# Maximum principle for the equilibrium potential: the charged sidewall

**Conventions.** The potential $\psi$ is zero where $n=p=n_i$. Boltzmann statistics with one constant Fermi level give $n=n_ie^{\psi/V_T}$ and $p=n_ie^{-\psi/V_T}$, where $V_T=k_BT/q$ and $n_i$ is uniform. The net doping is $C=N_D-N_A$, with bounds $C_{\min}\le C\le C_{\max}$. Poisson's equation reads

$$\nabla\cdot(\varepsilon\nabla\psi)=q\left(2n_i\sinh\frac{\psi}{V_T}-C\right).$$

Set

$$m=V_T\,\mathrm{asinh}\frac{C_{\min}}{2n_i},\qquad M=V_T\,\mathrm{asinh}\frac{C_{\max}}{2n_i}.$$

**Setting.** Two-dimensional GaAs mesa diode at 300 K, with $C=+N$ on the n side, $C=-N$ on the p side and $N$ = 10¹⁷ cm$^{-3}$.

- Static dielectric constant: 12.87 (300 K, compiled value, Rakita 2019).
- Assumed intrinsic density: $n_i$ = 2 × 10⁶ cm$^{-3}$.
- Assumed fixed positive sidewall charge: $\sigma=qN_f$ with $N_f$ = 2 × 10¹¹ cm$^{-2}$.

The field outside the mesa is set to zero. With outward normal $\nu$, Gauss's law at the sidewall then gives $\varepsilon\,\partial_\nu\psi=\sigma$.

## Wrong attempt

**This argument is wrong, and so is its answer.**

1. Multiply Poisson's equation by $v=\max(\psi-M,0)$ and integrate by parts.
2. At the neutral ohmic contacts $\psi\le M$, so $v=0$ there.
3. The sidewall passes no current, so it is insulated and its boundary term vanishes.
4. What remains is
$$\int\varepsilon|\nabla v|^2+q\int\left(2n_i\sinh\frac{\psi}{V_T}-C\right)v=0.$$
5. Both terms are non-negative, so $v=0$ and $\psi\le M$ everywhere.

Wrong answer: the sidewall potential is at most 0.6369 V, and the electron density there is at most 1.00 × 10¹⁷ cm$^{-3}$.

## Symptom

Take the n-side sidewall as the edge of a half-space $x>0$ with $C=N$, where $\psi\to M$ and $\psi'\to0$ at depth. Integrating Poisson's equation over $x$ gives

$$q\int_0^\infty(N-n+p)\,dx=-\sigma<0.$$

But $\psi\le M$ means $n-p\le N$, so the integrand is nowhere negative. The claimed bound leaves no electrons to balance the sidewall charge.

## Faulty line

Line 3. Zero current does not imply zero displacement flux. Here $\varepsilon\,\partial_\nu\psi=\sigma>0$, so the boundary term is the integral of $\sigma v$ over the sidewall, which is positive unless $v=0$ there.

## Mended derivation

**Premises.** Bounded domain, bounded $C$, scalar $\varepsilon(\mathbf r)$ between two positive constants, and a bounded weak solution $\psi$ with square-integrable gradient. For every admissible $v$ that vanishes on the contacts,

$$\int\varepsilon\nabla\psi\cdot\nabla v+q\int\left(2n_i\sinh\frac{\psi}{V_T}-C\right)v=\int_\Gamma\sigma v,$$

where $\Gamma$ is the boundary without contacts.

**Upper bound.** Put $v=\max(\psi-M,0)$. Where $v>0$, $2n_i\sinh(\psi/V_T)>C_{\max}\ge C$. If $\sigma\le0$, the right side is not positive, so the set $v>0$ has measure zero and $\psi\le M$.

**Lower bound.** Put $v=\max(m-\psi,0)$. The left side is not positive, and its second term is negative unless $v=0$. If $\sigma\ge0$, then $\psi\ge m$.

Hence:

- $\sigma=0$: $m\le\psi\le M$, for any such geometry and permittivity profile.
- $\sigma>0$: the lower bound survives; the proof of the upper one fails.
- Gate with capacitance per area $c\ge0$ and effective potential $V_g$: $\sigma=c(V_g-\psi)$. The same two tests give both bounds if $m\le V_g\le M$.

**Sidewall potential for $\sigma>0$.** Return to the half-space. Let $y=(\psi-M)/V_T$ and $L=\sqrt{\varepsilon V_T/(qN)}$. Multiply Poisson's equation by $\psi'$ and integrate from the bulk:

$$\tfrac12(Ly')^2=g(y),\qquad g(y)=r(\cosh y-1)+\sinh y-y,\qquad r=\sqrt{1+\frac{4n_i^2}{N^2}}.$$

The derivative

$$g'(y)=\frac{2n_i}{N}\left[\sinh\left(\frac{M}{V_T}+y\right)-\sinh\frac{M}{V_T}\right]$$

has the sign of $y$, and $g(0)=0$. So $g>0$ for $y\ne0$, and the slope cannot change sign before the bulk value is reached. At the sidewall $-Ly'(0)=s$ with $s=\sigma/(qNL)>0$. Therefore $y$ falls from $w>0$ to zero, and $w$ is the positive root of

$$g(w)=\frac{s^2}{2}.$$

The sidewall potential is $M+V_Tw$, above the claimed bound.

## Size of the error

For the n-side half-space, $L$ = 13.6 nm, $s$ = 1.47 and $w$ = 1.19.

| Sidewall quantity | Wrong upper bound | Mended value |
|---|---|---|
| $\psi$ (V) | 0.6369 | 0.6675 |
| $n$ (cm$^{-3}$) | 1.00 × 10¹⁷ | 3.27 × 10¹⁷ |

The potential exceeds the false bound by $V_Tw$ = 30.7 mV, and the electron density exceeds it by the factor $e^w$ = 3.27. Both figures belong to the model with the assumed $n_i$ and $N_f$.

The mended sidewall potential lies above the wrong upper bound over the whole plotted range of positive sidewall charge, and the gap widens as $N_f$ grows. Both are drawn against $N_f$ for the n-side half-space, with $T$ = 300 K, $N$ = 10¹⁷ cm$^{-3}$, $n_i$ = 2 × 10⁶ cm$^{-3}$ and a dielectric constant of 12.87 held fixed. The vertical line marks the assumed $N_f$ = 2 × 10¹¹ cm$^{-2}$.

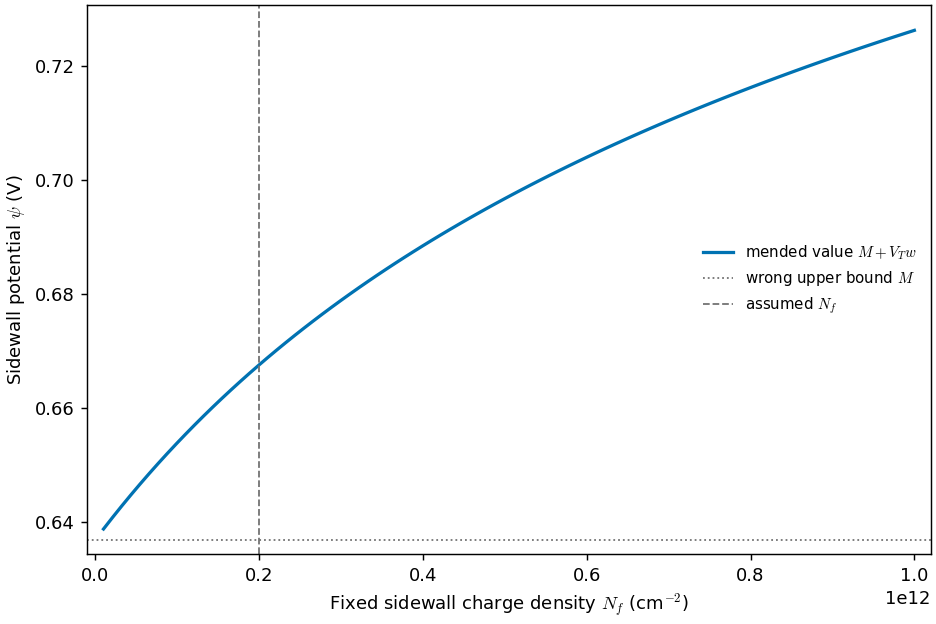

